# The J dependence of the isotope shift within a term

## Conventions

Two isotopes of one element have nuclei of masses $M$ and $M'$, both taken to be spinless. The isotope shift $\delta Q$ of a quantity $Q$ is its value for $M'$ minus its value for $M$. With $m$ the electron mass, define

$$\eta=m\left(\frac1{M'}-\frac1M\right),$$

which is negative when $M'$ is the heavier nucleus. Shifts are kept to first order in the isotope change, and mass effects to first order in $m/M$. Angular momenta are in units of $\hbar$. Sums over states include the continuum.

Let $H_0$ be the nonrelativistic Hamiltonian of the isotope $M$. In the centre-of-mass frame the kinetic energy of the nucleus is $(\sum_i\mathbf p_i)^2/2M$, so the change of isotope adds

$$H_{\rm IS}=\frac{\eta}{2m}\sum_i\mathbf p_i^2+\frac{\eta}{m}\sum_{i<j}\mathbf p_i\cdot\mathbf p_j+\sum_i\delta V(r_i).\tag{1}$$

The three parts are the normal mass shift, the specific mass shift and the field shift; $\delta V$ is the change of the spherical potential energy of an electron in the field of the nucleus. The fine structure is described by

$$H_{\rm so}=\sum_i\xi(r_i)\,\mathbf l_i\cdot\mathbf s_i ,\tag{2}$$

which gives zero on an $s$ orbital. In Problems 1 to 4 the function $\xi$ is the same for both isotopes. Phases are chosen so that the radial functions and the matrix elements of (1) and (2) are real.

## Problem 1. The crossed term

A term $\gamma LS$ of $H_0$ has an energy $E_0$ that it shares with no other term. Treat $H_{\rm so}+H_{\rm IS}$ as a perturbation to second order. Find the isotope shift of the level $J$, show that its first-order part is independent of $J$, and state which intermediate states contribute.

**Solution.** The perturbation commutes with $\mathbf J=\mathbf L+\mathbf S$, and a term contains each $J$ from $|L-S|$ to $L+S$ once. The perturbation therefore has no element between different states $|JM_J\rangle$ of the term, and nondegenerate perturbation theory applies to each state $|0\rangle=|\gamma LSJM_J\rangle$. For the isotope $M'$,

$$E_J=E_0+\langle0|H_{\rm so}+H_{\rm IS}|0\rangle+\sum_X\frac{\langle X|H_{\rm so}+H_{\rm IS}|0\rangle^2}{E_0-E_X},$$

where $X$ runs over the states of the other terms. The energy for the isotope $M$ is the same expression without $H_{\rm IS}$. In the difference the parts that contain $H_{\rm so}$ alone cancel. The part quadratic in $H_{\rm IS}$ is of second order in the isotope change and is dropped. What remains is

$$\delta E_J=T+2\sum_X\frac{\langle0|H_{\rm so}|X\rangle\langle X|H_{\rm IS}|0\rangle}{E_0-E_X},\qquad T=\langle0|H_{\rm IS}|0\rangle .\tag{3}$$

The sum is the crossed second-order term. Its factor 2 comes from the mixed product in the square.

The operator $H_{\rm IS}$ contains no spin and is invariant under rotations of the electron coordinates, so it commutes with every component of $\mathbf L$ and of $\mathbf S$. It thus connects states of equal $L$, $S$, $M_L$ and $M_S$, with elements that do not depend on $M_L$ or $M_S$. The coupling to $J$ is the same unitary transformation in any two terms of equal $L$ and $S$. Hence

$$\langle\gamma'LSJM_J|H_{\rm IS}|\gamma LSJM_J\rangle=t_{\gamma'\gamma}\tag{4}$$

is independent of $J$. In particular $T=t_{\gamma\gamma}$ is common to all levels of the term. The states $X$ that contribute to (3) belong to other terms with the same $L$, $S$ and parity, and have the same $J$ and $M_J$ as $|0\rangle$.

## Problem 2. The interval rule for the shift

Find the dependence of (3) on $J$. Derive the difference between the shifts of neighbouring levels and the weighted mean shift of the term.

**Solution.** The nine operators $\sum_i\xi(r_i)\,l_{ia}s_{ib}$, with Cartesian indexes $a$ and $b$, transform as a vector under $\mathbf L$ in the first index and as a vector under $\mathbf S$ in the second. Apply the Wigner–Eckart theorem to each index. Between two terms of equal $L$ and $S$, the matrices of these operators are those of $L_aS_b$ multiplied by one common constant. Setting $a=b$ and summing shows that $H_{\rm so}$ acts as a multiple of $\mathbf L\cdot\mathbf S$. Since $\mathbf J^2=\mathbf L^2+\mathbf S^2+2\,\mathbf L\cdot\mathbf S$,

$$\langle\gamma LSJM_J|H_{\rm so}|\gamma'LSJM_J\rangle=A_{\gamma\gamma'}\,C_J,\qquad C_J=\tfrac12\left[J(J+1)-L(L+1)-S(S+1)\right].\tag{5}$$

The diagonal constant $A=A_{\gamma\gamma}$ is the Landé constant of the term: the first-order fine structure is $AC_J$.

Insert (4) and (5) in (3). The denominators are differences of eigenvalues of $H_0$ and do not depend on $J$, so $C_J$ factors out of the sum:

$$\delta E_J=T+B\,C_J,\qquad B=2\sum_{\gamma'\ne\gamma}\frac{A_{\gamma\gamma'}\,t_{\gamma'\gamma}}{E_0-E_{\gamma'}} .\tag{6}$$

The change of isotope thus moves the term by $T$ and changes its Landé constant from $A$ to $A+B$. From $C_J-C_{J-1}=J$ follows the interval rule for the shift,

$$\delta E_J-\delta E_{J-1}=B\,J .$$

The sum $\sum_J(2J+1)C_J$ is the trace of $\mathbf L\cdot\mathbf S$ over the term. In the basis $|M_LM_S\rangle$ this trace is $\sum M_LM_S=0$. The mean of the shifts with weights $2J+1$ is therefore $T$. If $L=0$ or $S=0$, then $C_J=0$ and the crossed term vanishes.

## Problem 3. The effective operator

Take the unperturbed states to be the $LS$-coupled states of a central-field Hamiltonian $\sum_ih(i)$, where $h=\mathbf p^2/2m+U(r)$ has orbital energies $\varepsilon_{nl}$ and radial functions $R_{nl}$. Take the denominators to be differences of orbital energies. Let the change of isotope alter $h$ by a spin-free, rotationally invariant operator $u$, so that $H_{\rm IS}=\sum_iu(i)$; the change of $U$ is included in $u$.

Show that within one configuration the crossed term is an operator of spin–orbit form. Find its radial parameter and relate it to $B$.

**Solution.** The operator $u$ conserves $l$, $m_l$ and $m_s$. For a given $l$, write $u_{n'n}$ and $\xi_{n'n}$ for the radial matrix elements. The spin–orbit parameter of the subshell $nl$ is $\zeta_{nl}=\xi_{nn}$.

Within a configuration, $\sum_iu(i)$ is a multiple of the unit operator, so the intermediate states lie in other configurations. For two states $|\alpha\rangle$ and $|\beta\rangle$ of the given configuration, second-order degenerate perturbation theory gives the crossed part of the effective Hamiltonian as

$$\langle\alpha|H_\times|\beta\rangle=\sum_X\frac{\langle\alpha|H_{\rm so}|X\rangle\langle X|H_{\rm IS}|\beta\rangle+\langle\alpha|H_{\rm IS}|X\rangle\langle X|H_{\rm so}|\beta\rangle}{E_0-E_X}.\tag{7}$$

Its diagonal elements are the crossed term of (3).

To do the sum, define a one-electron operator $g$ that conserves $l$, $m_l$ and $m_s$ and has the radial elements

$$g_{n'n}=\frac{u_{n'n}}{\varepsilon_{nl}-\varepsilon_{n'l}}\quad(n'\ne n),\qquad g_{nn}=0 .$$

This matrix is real and antisymmetric, so $G=\sum_ig(i)$ obeys $G^\dagger=-G$. Each state $X$ reached by $H_{\rm IS}$ differs from the starting state by one electron moved from $nl$ to $n'l$, and then $E_0-E_X=\varepsilon_{nl}-\varepsilon_{n'l}$. Therefore

$$G|\beta\rangle=\sum_X|X\rangle\frac{\langle X|H_{\rm IS}|\beta\rangle}{E_0-E_X}.$$

Since $G$ is symmetric in the electrons, it maps antisymmetric states to antisymmetric states, and the Pauli principle is respected. Equation (7) becomes

$$H_\times=H_{\rm so}G+G^\dagger H_{\rm so}=[H_{\rm so},G]=\sum_i[\xi,g](i)\;\mathbf l_i\cdot\mathbf s_i .$$

The last step uses two facts: operators of different electrons commute, and $g$ commutes with $\mathbf l\cdot\mathbf s$.

Within one configuration the radial element that enters is the diagonal one, $[\xi,g]_{nn}=\sum_{n'}(\xi_{nn'}g_{n'n}-g_{nn'}\xi_{n'n})$. Its two parts are equal, and so

$$H_\times=\sum_{nl}z_{nl}\sum_{i\in nl}\mathbf l_i\cdot\mathbf s_i,\qquad z_{nl}=2\sum_{n'\ne n}\frac{\xi_{nn'}\,u_{n'n}}{\varepsilon_{nl}-\varepsilon_{n'l}} .\tag{8}$$

The sum over $n'$ covers occupied as well as empty orbitals. Closed subshells drop out of $H_\times$, because the trace of $\mathbf l\cdot\mathbf s$ over a subshell is zero.

The first-order change of the radial function is $\delta R_{nl}=\sum_{n'}g_{n'n}R_{n'l}$. The parameter can therefore be written as

$$z_{nl}=2\int_0^\infty R_{nl}\,\xi\,\delta R_{nl}\,r^2\,dr ,\tag{9}$$

which is the change of $\zeta_{nl}$ caused by the change of the orbital.

Within the configuration, $H_{\rm so}$ is the operator (8) with $\zeta_{nl}$ in place of $z_{nl}$. By the argument of Problem 2, $\sum_{i\in nl}\mathbf l_i\cdot\mathbf s_i$ acts within a term as $a_{nl}\,\mathbf L\cdot\mathbf S$, where the angular factor $a_{nl}$ depends on the term. Thus

$$A=\sum_{nl}a_{nl}\,\zeta_{nl},\qquad B=\sum_{nl}a_{nl}\,z_{nl}.$$

If there is one open subshell with $l\ge1$, the result is

$$\boxed{\;\delta E_J=T+a_{nl}\,z_{nl}\,\frac{J(J+1)-L(L+1)-S(S+1)}{2}\;}\tag{10}$$

The parameter $z_{nl}$ has the same angular coefficient $a_{nl}C_J$ in the shift as $\zeta_{nl}$ has in the energy. Every first-order fine-structure interval of the configuration changes by the same fraction $z_{nl}/\zeta_{nl}$.

## Problem 4. The angular factors of an sp configuration

One electron occupies an $s$ orbital and one a $p$ orbital, outside closed subshells. Let $q=\mathbf l\cdot\mathbf s$ refer to the $p$ electron, and write $\zeta$ and $z$ for its parameters. Find the matrix of $q$ in $LS$ coupling and the shifts of the levels ${}^3P_J$.

**Solution.** The terms are ${}^3P$ and ${}^1P$. The $s$ electron has no orbital angular momentum, so $\mathbf l=\mathbf L$.

The triplet spin states are symmetric under exchange of the two spins. Both spins thus have the same matrix within the triplet, and since their sum is $\mathbf S$, each acts as $\mathbf S/2$. Within ${}^3P$, therefore, $q$ acts as $\mathbf L\cdot\mathbf S/2$, and $a=\tfrac12$. With $L=S=1$, $C_J=-2,-1,1$ for $J=0,1,2$, and the diagonal elements of $q$ are $-1,-\tfrac12,\tfrac12$. In the singlet the diagonal element is zero by (5).

The value $J=1$ occurs in both terms, so there is one off-diagonal element, $b=\langle{}^1P_1|q|{}^3P_1\rangle$. For a $p$ electron $q$ has the eigenvalues $\tfrac12$ (for $j=\tfrac32$) and $-1$ (for $j=\tfrac12$), so that $q^2=\tfrac12(1-q)$. The expectation value of this identity in ${}^3P_1$ reads

$$\tfrac14+b^2=\tfrac34 .$$

Choose the phase of the singlet so that $b=+1/\sqrt2$.

By (10), the shifts within the triplet are

$$\delta E_0=T-z,\qquad\delta E_1=T-\tfrac12z,\qquad\delta E_2=T+\tfrac12z .\tag{11}$$

The two intervals change by $z/2$ and $z$, in the ratio $1:2$.

## Problem 5. One-electron contributions to z

Take a point nucleus in $H_0$ and $\xi=\kappa/r^3$ with constant $\kappa$. Let the screening charge that produces $U(r)$ follow any rescaling of the orbitals. Consider a subshell with $l\ge1$.

(a) Find the crossed contribution of the normal mass shift.

(b) Let $\kappa$ depend on the nuclear mass as it does for one electron bound to a moving nucleus, with electron $g$ factor 2. Find the additional contribution and the total.

(c) Find the contribution of a field shift of contact form, $\delta V\propto\delta^3(\mathbf r)$, at fixed $U$.

**Solution.** (a) The normal mass shift multiplies the kinetic energy $K$ by $\lambda=1+\eta$. Substitute $\mathbf r_i=\lambda\mathbf r_i'$. The kinetic energy acquires a factor $\lambda^{-2}$ and the Coulomb energy $V$ a factor $\lambda^{-1}$, so $\lambda K+V$ becomes $(K+V)/\lambda$ in the new coordinates. All lengths are stretched by $\lambda$, and all nonrelativistic energies are divided by $\lambda$.

The central potential becomes $U(r/\lambda)/\lambda$ and the normalised radial function becomes $\lambda^{-3/2}R(r/\lambda)$. To first order in $\eta$,

$$u=\eta\left(\frac{\mathbf p^2}{2m}-U-r\frac{dU}{dr}\right),\qquad\delta R=-\eta\left(\frac32R+r\frac{dR}{dr}\right).$$

Equation (9) now gives the whole sum over $n'$:

$$z^{\times}=-\eta\kappa\int_0^\infty\left(\frac{3R^2}{r}+2R\frac{dR}{dr}\right)dr=-3\eta\zeta-\eta\kappa\left[R^2\right]_0^\infty .$$

For $l\ge1$ the radial function vanishes at both limits, and so

$$z^{\times}=-3\eta\zeta .\tag{12}$$

(b) The magnetic field acting on the spin is set by the relative velocity of electron and nucleus, $\mathbf p/\mu$, where $1/\mu=1/m+1/M$. The Thomas precession is set by the velocity of the electron itself, $\mathbf p/m$, and removes half of the magnetic term when $M\to\infty$. Hence

$$\kappa\propto\frac1{m\mu}-\frac1{2m^2}=\frac1{2m^2}\left(1+\frac{2m}{M}\right).$$

The change of isotope gives $\delta\kappa=2\eta\kappa$. This recoil correction acts in first-order perturbation theory and has the operator form (8), with the parameter $z^{\rm rec}=2\eta\zeta$. From here on $z$ denotes the sum of the two contributions:

$$z=z^{\times}+z^{\rm rec}=-\eta\zeta .\tag{13}$$

(c) For a contact potential, $u_{n'n}\propto R_{n'l}(0)R_{nl}(0)$, which is zero for $l\ge1$. For $l=0$ the operator $\mathbf l\cdot\mathbf s$ is zero. Under these premises the field shift contributes to $T$ and adds nothing to (8).

## Problem 6. The two-electron part of the specific mass shift

Treat the $sp$ configuration as a system of two electrons in the central field. Evaluate the first-order shift and the crossed operator (7) for $H_{\rm IS}=(\eta/m)\,\mathbf p_1\cdot\mathbf p_2$. Decide whether (8) and (11) keep their form.

**Solution.** Let $\varphi_s$ be the $s$ orbital and $\varphi_n$ the $p$ orbitals with $m_l=0$. By (4) it is enough to consider $M_L=0$. The spatial functions are

$$\Psi_n^\pm=\frac1{\sqrt2}\left[\varphi_s(1)\varphi_n(2)\pm\varphi_n(1)\varphi_s(2)\right],$$

with the upper sign for the singlet and the lower sign for the triplet.

Define the real numbers $d_n=\langle\varphi_n|\partial_3|\varphi_s\rangle$, where $\partial_3$ is the derivative along the quantisation axis. Then $\langle\varphi_n|p_3|\varphi_s\rangle=-i\hbar d_n$ and $\langle\varphi_s|p_3|\varphi_n\rangle=i\hbar d_n$. The transverse components of $\mathbf p$ have no element between these orbitals.

The direct part of the two-electron matrix element contains $\langle\varphi_s|\mathbf p|\varphi_s\rangle$, which is zero by parity. The exchange part gives

$$\langle\Psi_{n'}^\pm|H_{\rm IS}|\Psi_n^\pm\rangle=\pm\frac{\eta\hbar^2}{m}\,d_nd_{n'} .\tag{14}$$

In first order the singlet therefore moves by $+k$ and the triplet by $-k$, where

$$k=\frac{\eta\hbar^2}{m}\,d_n^2 .\tag{15}$$

Let $\Pi_1$ and $\Pi_3$ project on the singlet and the triplet. The sign in (14) is then the operator $\Pi_1-\Pi_3$. The spin–orbit operator acts on the $p$ electron and conserves its $l$, so the intermediate configurations are those with the same $s$ orbital and another $p$ orbital $n'$. Its matrix between the two configurations is $\xi_{nn'}q$. Equation (7) gives

$$H_\times^{(2)}=\frac w2\left[q(\Pi_1-\Pi_3)+(\Pi_1-\Pi_3)q\right],\qquad w=\frac{2\eta\hbar^2}{m}\,d_n\sum_{n'\ne n}\frac{\xi_{nn'}\,d_{n'}}{\varepsilon_{np}-\varepsilon_{n'p}} .\tag{16}$$

Between singlet and triplet the two products in the bracket have opposite signs and cancel. Within the singlet $q$ is zero. Within the triplet each product equals $-q$. Hence

$$H_\times^{(2)}=-w\,\Pi_3\,q\,\Pi_3 .\tag{17}$$

This operator lacks the singlet–triplet element that $q$ possesses, so for $w\neq0$ it is not of the form (8) on the whole configuration. Within the triplet it is proportional to $q$, as the general result (6) requires. Equation (11) therefore holds with $z$ replaced by the triplet parameter

$$z_3=z-w ,\tag{18}$$

while the shift of the singlet–triplet element remains $z/\sqrt2$.

## Problem 7. Departure from the interval rule through singlet mixing

The ${}^1P$ term lies a distance $D>0$ above the ${}^3P$ term, and this distance has the isotope shift $\delta D$. Keep $H_{\rm so}$ to all orders within the $sp$ configuration, with $\zeta>0$. Let other configurations enter through the parameters $z$, $w$ and $\delta D$.

Find the shifts of the three levels that derive from ${}^3P$. Show how $z_3$ and the departure from the interval rule are obtained from these shifts.

**Solution.** The values $J=0$ and $J=2$ occur once in the configuration. These levels do not mix, and

$$\delta E_0=T-z_3,\qquad\delta E_2=T+\tfrac12z_3 .\tag{19}$$

For $J=1$ use the basis $({}^3P_1,{}^1P_1)$ and measure energies from the unperturbed triplet. By Problems 4 and 6, the energy matrix and its isotope shift are

$$\mathsf H=\begin{pmatrix}-\zeta/2&\zeta/\sqrt2\\ \zeta/\sqrt2&D\end{pmatrix},\qquad\delta\mathsf H=\begin{pmatrix}T-z_3/2&z/\sqrt2\\ z/\sqrt2&T+\delta D\end{pmatrix}.$$

The lower eigenvector of $\mathsf H$ is $\cos\theta\,|{}^3P_1\rangle-\sin\theta\,|{}^1P_1\rangle$, with

$$\tan2\theta=\frac{\sqrt2\,\zeta}{D+\zeta/2},\qquad0<\theta<\frac\pi4 .\tag{20}$$

To first order in the isotope change, the shift is the expectation value of $\delta\mathsf H$ in this state:

$$\delta E_1=T-\tfrac12z_3\cos^2\theta+\delta D\sin^2\theta-\sqrt2\,z\sin\theta\cos\theta .$$

Separating the value for $LS$ coupling gives

$$\delta E_1=T-\tfrac12z_3+\rho,\qquad\rho=\left(\delta D+\tfrac12z_3\right)\sin^2\theta-\frac{z}{\sqrt2}\sin2\theta .\tag{21}$$

The parameters $\zeta$, $z$ and $z_3$ are each of first order in $\xi$. For $\zeta\ll D$, equation (20) gives $\theta\simeq\zeta/(\sqrt2D)$, and the leading part of the departure is

$$\rho\simeq\frac{\zeta^2\,\delta D}{2D^2}-\frac{\zeta z}{D}.$$

It is of second order in $\xi$, in agreement with (6), which contains the terms of first order.

Solving (19) and (21) for the parameters gives

$$z_3=\tfrac23\left(\delta E_2-\delta E_0\right),\qquad\rho=\delta E_1-\tfrac13\left(2\,\delta E_0+\delta E_2\right).\tag{22}$$

Both combinations are unchanged when a constant is added to all three shifts. They can therefore be formed equally well from the shifts of the three excitation energies above any common lower level.

## Problem 8. The 5s5p ³P levels of strontium

Model Sr $5s5p$ as two valence electrons in a central field, with the closed core entering through $U$ alone and with the premises of Problems 5 to 7. Take $M=$ 86 amu for ${}^{86}$Sr and $M'=$ 88 amu for ${}^{88}$Sr. Let one distant $p$ orbital $n'$ carry the sum in (16). In $\delta D$, take the normal mass shift from the scaling of Problem 5(a), and evaluate the specific mass shift and the field shift with the orbitals held fixed. The following parameters are assumed round values, so the results are those of the model; $a_0$ is the Bohr radius, and $h$ is now Planck's constant.

| Assumed parameter | Value |
|---|---|
| $\zeta/hc$ for the $5p$ orbital | 400 cm⁻¹ |
| $D/hc$ | 7000 cm⁻¹ |
| $(\varepsilon_{n'p}-\varepsilon_{5p})/hc$ | 20000 cm⁻¹ |
| $\xi_{5n'}/hc$ | 150 cm⁻¹ |
| $a_0d_5$ | 0.2 |
| $a_0d_{n'}$ | 0.05 |

(a) Find the triplet parameter $z_3$.

(b) Find $\delta E_J-T$ and the shifts of the two fine-structure intervals in $LS$ coupling.

(c) Include the mixing with ${}^1P_1$.

(d) Compare the value of $z_3$ inferred from the levels $J=0,2$ with the value that the interval rule would give from $J=0,1$.

**Solution.** (a) The mass parameter is $\eta=$ −1.45 × 10⁻⁷. By (12), the crossed term of the normal mass shift is $z^\times/h=$ 5.215 MHz. The recoil correction is $z^{\rm rec}/h=$ -3.477 MHz. Their sum (13) is $z/h=$ 1.738 MHz. The contact field shift adds nothing, by Problem 5(c).

With one intermediate orbital, (16) reads

$$w=-\frac{2\eta\hbar^2}{m}\,\frac{d_5\,d_{n'}\,\xi_{5n'}}{\varepsilon_{n'p}-\varepsilon_{5p}},$$

which gives $w/h=$ 0.143 MHz. By (18), $z_3/h=$ 1.595 MHz.

(b) With $a=\tfrac12$ and $L=S=1$, the shift within the term is

$$\delta E_J-T=\frac{z_3}{4}\left[J(J+1)-4\right].$$

The table lists its parts, divided by $h$, in MHz.

| Level | $aC_J$ | From $z^\times$ | From $z^{\rm rec}$ | From $-w$ | Sum |
|---|---|---|---|---|---|
| ${}^3P_0$ | $-1$ | -5.215 | 3.477 | 0.143 | -1.595 |
| ${}^3P_1$ | $-\tfrac12$ | -2.608 | 1.738 | 0.072 | -0.798 |
| ${}^3P_2$ | $+\tfrac12$ | 2.608 | -1.738 | -0.072 | 0.798 |

The interval from $J=0$ to $J=1$ changes by 0.798 MHz, and the interval from $J=1$ to $J=2$ by 1.595 MHz. The ratio is $1:2$, and the mean of the last column with weights 1, 3 and 5 is zero. Since $z_3$ is positive, the heavier isotope has the wider fine structure in this model.

(c) In this model the shift of the singlet–triplet distance has two parts. The normal mass shift divides $D$ by $1+\eta$ and so contributes $-\eta D$. With the orbitals held fixed, the specific mass shift contributes $2k$, by (15), and the field shift has the same expectation value in both terms. Thus

$$\delta D=-\eta D+2k .$$

The two parts, divided by $h$, are 30.4 MHz and -76.3 MHz, and $\delta D/h=$ -45.9 MHz.

Equation (20) gives $\theta=$ 0.0392 rad, so the singlet weight is $\sin^2\theta=$ 0.00154. In (21), the part proportional to $\sin^2\theta$ contributes -0.069 MHz and the part proportional to $\sin2\theta$ contributes -0.096 MHz. Together they give $\rho/h=$ -0.166 MHz.

The levels $J=0$ and $J=2$ keep the shifts of part (b), while $(\delta E_1-T)/h$ becomes -0.963 MHz. The two intervals now change by 0.632 MHz and 1.761 MHz. Their ratio, upper to lower, is 2.79 in place of 2.

The plot below shows the shifts of the two intervals as functions of $D$, with $\zeta/hc=$ 400 cm⁻¹ and $z$, $z_3$ and $k$ held fixed, and with $\delta D=-\eta D+2k$. The singlet admixture moves them by equal and opposite amounts from the values $z_3$ and $z_3/2$ of the interval rule, so their sum stays the same. The departure is small for a distant singlet and grows rapidly as $D$ falls below the assumed 7000 cm⁻¹.

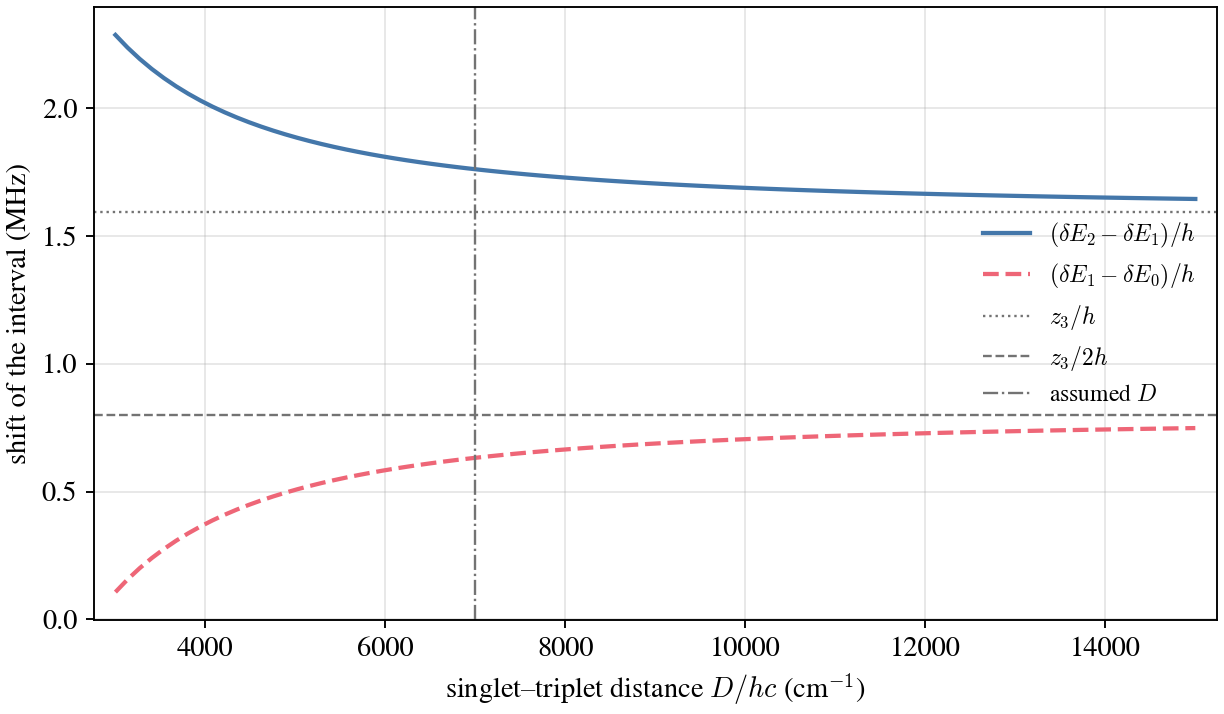

(d) By (22), the levels $J=0$ and $J=2$ return $z_3/h=$ 1.595 MHz whatever the mixing angle. The interval rule applied to $J=0$ and $J=1$ would give

$$2\left(\delta E_1-\delta E_0\right)=z_3+2\rho ,$$

which corresponds to 1.264 MHz and is lower by 21 %. In this model the outer pair of levels fixes the coefficient of the angular factor $aC_J$, and the displacement $\rho$ of ${}^3P_1$ from that pattern is the effect of the singlet admixture.